# Why is $D = BkT$ not enough for hydrogen in palladium near the miscibility gap?

**Question.** I am modelling hydrogen in the palladium gate layer of a MOS capacitor. The hydrogen is in the dilute ($\alpha$) phase, close to the edge of the miscibility gap. A weak force $F$ on each particle gives a drift velocity $v = BF$, so I put $D = BkT$ into Fick's law. I was told to multiply by a "thermodynamic factor" $d\ln a/d\ln c$. Where does it come from, and why does it seem to vanish from the result for a lattice gas with simple site blocking?

---

**Answer.** The factor comes from requiring that drift and diffusion cancel in equilibrium. For one mobile species the result is

$$D = B\,kT\,\frac{d\ln a}{d\ln c}.$$

With site blocking alone, the mobility contains a factor that cancels the thermodynamic one. An attraction between the particles leaves a term that does not cancel.

## Premises and conventions

1. One species moves through a rigid, stress-free lattice at uniform temperature $T$. Its flux $J$ is measured relative to the lattice, along $x$.
2. The concentration $c$ is a number per volume, and the chemical potential $\mu$ is an energy per particle. It depends on the local concentration: $\mu = \mu^\circ(T) + kT\ln a(c)$, where $a$ is the activity.
3. An external potential energy $U(x)$ acts on the mobile particles with force $F = -dU/dx$. It does not alter the function $a(c)$.
4. Forces and gradients are weak, so the flux is linear in both:

$$J = cBF - D\frac{dc}{dx}. \tag{1}$$

The first term defines the mobility: at uniform concentration $J = cv$ with $v = BF$. The second is Fick's law at $F=0$. Both $B$ and $D$ are functions of the local $c$ and of $T$.

## Equilibrium fixes the ratio of $D$ to $B$

Close the system with walls that the particles cannot cross. Let $f(c)$ be the free energy per volume without the external potential, so that $\mu = df/dc$. At a fixed number of particles, equilibrium minimises

$$\int \left[f(c) + cU\right]dx .$$

With a Lagrange multiplier $\lambda$ for the particle number, the condition is

$$\mu(c(x)) + U(x) = \lambda. \tag{2}$$

The profile is stationary, so continuity gives $dJ/dx=0$. Since $J=0$ at the walls, $J=0$ everywhere.

Differentiating (2) gives

$$\frac{d\mu}{dc}\frac{dc}{dx} = -\frac{dU}{dx} = F .$$

Insert this force into (1) and set $J=0$:

$$0 = \left(cB\frac{d\mu}{dc} - D\right)\frac{dc}{dx}.$$

In a stable phase with finite $d\mu/dc>0$, a nonzero force produces a nonzero gradient. The bracket must therefore vanish:

$$D = cB\frac{d\mu}{dc} = BkT\,\Phi,\qquad \Phi \equiv \frac{d\ln a}{d\ln c}. \tag{3}$$

Because $B$ and $D$ depend on the local state, (3) also holds when $U$ is absent. Putting (3) back into (1) gives

$$J = -cB\,\frac{d(\mu+U)}{dx}.$$

## Dilute limit and conductivity

Write $a = \gamma c/c^\circ$ with a constant reference concentration $c^\circ$. Then $\Phi = 1 + d\ln\gamma/d\ln c$. If the last term tends to zero on dilution, $D \to BkT$.

If each particle carries charge $q$ and the force is $F = qE$, the current density at uniform $c$ is $qJ = cq^2BE$. The conductivity is therefore $\sigma_{\rm el} = cq^2B$. Define the conductivity diffusion coefficient $D_\sigma$ by

$$\sigma_{\rm el} = \frac{cq^2D_\sigma}{kT}.$$

Comparison gives $D_\sigma = BkT$ at any concentration covered by the premises. Hence $D = \Phi D_\sigma$, and the two coefficients coincide where $\Phi=1$.

## A lattice gas with attraction

Now take a model of the hydrogen: identical interstitial sites of density $c_s$, each holding at most one particle, with occupancy $\theta = c/c_s$. Let $\epsilon$ be the site energy and $w>0$ the strength of a mean-field attraction. With random mixing and Stirling's formula, the free energy per site is

$$\epsilon\theta - \tfrac12 w\theta^2 + kT\left[\theta\ln\theta + (1-\theta)\ln(1-\theta)\right].$$

Its derivative with respect to $\theta$ is

$$\mu = \epsilon - w\theta + kT\ln\frac{\theta}{1-\theta}.$$

Since $c_s$ is constant, $d\ln c=d\ln\theta$, and

$$\Phi = \frac{\theta}{kT}\frac{d\mu}{d\theta} = \frac{1}{1-\theta} - \frac{w\theta}{kT}. \tag{4}$$

**Mobility.** Consider adjacent lattice planes 1 and 2, normal to $x$ and a distance $l$ apart. A particle in plane $i$ has energy $E_i = \epsilon - w\theta_i + U_i$. Assume that it jumps from 1 to 2 at the rate $\Gamma e^{(E_1-E_2)/2kT}$, multiplied by the probability $1-\theta_2$ that the target is empty. The reverse jump follows by exchanging the indices. Each plane has $c_sl$ sites per area, so with independent occupancies

$$J = c_sl\Gamma\left[\theta_1(1-\theta_2)e^{(E_1-E_2)/2kT} - \theta_2(1-\theta_1)e^{-(E_1-E_2)/2kT}\right]. \tag{5}$$

The ratio of the forward to the reverse term is $e^{(\mu_1+U_1-\mu_2-U_2)/kT}$, so the flux vanishes when $\mu+U$ is equal in both planes, as (2) requires.

At uniform $\theta$, $E_1-E_2 = Fl$. To first order in $F$,

$$J = c_s\theta(1-\theta)\frac{\Gamma l^2}{kT}F,$$

and comparison with $J=cBF$ gives

$$B = B_0(1-\theta),\qquad B_0 = \frac{\Gamma l^2}{kT}. \tag{6}$$

**Diffusion coefficient.** Equations (3), (4) and (6) give

$$D = B_0kT\left[1 - \frac{w}{kT}\theta(1-\theta)\right]. \tag{7}$$

For $w=0$, the Langmuir case, the factor $1-\theta$ in $B$ cancels $1/(1-\theta)$ in $\Phi$. Then $D=B_0kT$ at every occupancy below one, while $D_\sigma = B_0kT(1-\theta)$ still falls with $\theta$.

**Check without the equilibrium argument.** Set $U=0$ in (5) and impose a gradient $\theta'$, so that $\theta_{1,2}=\theta\mp l\theta'/2$. Then $E_1-E_2 = wl\theta'$ and

$$\theta_1(1-\theta_2)-\theta_2(1-\theta_1) = -l\theta'.$$

Expanding the exponentials to first order gives

$$J = c_sl\Gamma\left[-l\theta' + \theta(1-\theta)\frac{wl\theta'}{kT}\right] = -c_s\Gamma l^2\left[1-\frac{w}{kT}\theta(1-\theta)\right]\theta'.$$

This is Fick's law with the coefficient (7).

## Where the miscibility gap enters

The bracket in (7) vanishes on the spinodal, $\theta(1-\theta)=kT/w$. The left side is at most $1/4$, so a spinodal with two distinct branches exists below $T_c = w/4k$. Its lower branch is

$$\theta_s = \tfrac12\left[1-\sqrt{1-4kT/w}\right].$$

The edge of the gap lies at a lower occupancy. Define

$$h(\theta)=\ln\frac{\theta}{1-\theta}-\frac{w}{kT}\left(\theta-\tfrac12\right),$$

so that $\mu = \epsilon - w/2 + kT\,h$. This function is odd about $\theta=1/2$. If $h(\theta_\alpha)=0$, the occupancies $\theta_\alpha$ and $1-\theta_\alpha$ have equal $\mu$, and the integral of $h$ between them is zero. These are the two conditions for a common tangent to the free energy, and therefore for coexistence.

Below $T_c$, $h$ rises from $-\infty$ to a maximum at $\theta_s$ and then falls to zero at $1/2$. Its root $\theta_\alpha<1/2$ therefore lies below $\theta_s$. For $\theta<\theta_\alpha$ the free energy is convex and lies above the common tangent, so the uniform $\alpha$ phase is stable and $D>0$.

## Numerical illustration

Take the gate layer at 450 K with $\theta =$ 0.1. The model parameters are assumed: $w=$ 0.2 eV, $\Gamma=$ 2 × 10¹⁰ s⁻¹ and $l=$ 0.2 nm. The results belong to this model of hydrogen in palladium.

The critical temperature is 580 K. At the working temperature the gap begins at $\theta_\alpha=$ 0.128 and the spinodal lies at $\theta_s=$ 0.263, so the chosen state is in the stable $\alpha$ phase.

| Quantity | Value |
|---|---|
| $B_0kT$ | 8.00 × 10⁻¹⁰ m²/s |
| $B/B_0$ | 0.900 |
| $\Phi$ | 0.595 |
| $D_\sigma = BkT$ | 7.20 × 10⁻¹⁰ m²/s |
| $D = \Phi D_\sigma$ | 4.29 × 10⁻¹⁰ m²/s |

Your formula $D=BkT$ would overestimate the diffusion coefficient by a factor $1/\Phi=$ 1.68.

The diffusion coefficients $D$ and $D_\sigma$, both divided by $B_0kT$, are plotted against the occupancy at 450 K for $w=$ 0.2 eV, together with $D$ for $w=0$. Site blocking alone leaves $D$ constant, whereas with attraction $D$ falls well below $BkT$ before the gap begins at $\theta_\alpha$. It reaches zero only at the spinodal $\theta_s$, where $D_\sigma$ is still 0.74 $B_0kT$.

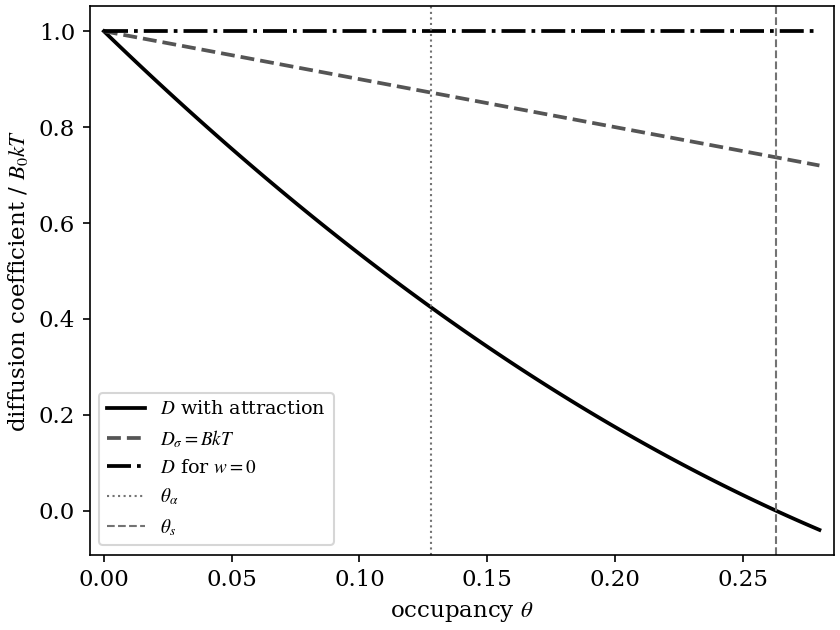

For the time response, let the layer have an assumed thickness $L=$ 100 nm, with fixed occupancy at the free surface $x=0$ and no flux into the oxide at $x=L$. A small deviation from uniform $\theta$ obeys the diffusion equation with constant $D$. Its slowest mode is $\sin(\pi x/2L)\,e^{-t/\tau}$, and substitution gives

$$\tau=\frac{4L^2}{\pi^2D}.$$

Here $\tau=$ 9.45 × 10⁻⁶ s, compared with 5.63 × 10⁻⁶ s if $BkT$ is used for $D$. The attraction slows the equalisation of hydrogen in this layer because it lowers the thermodynamic factor below one.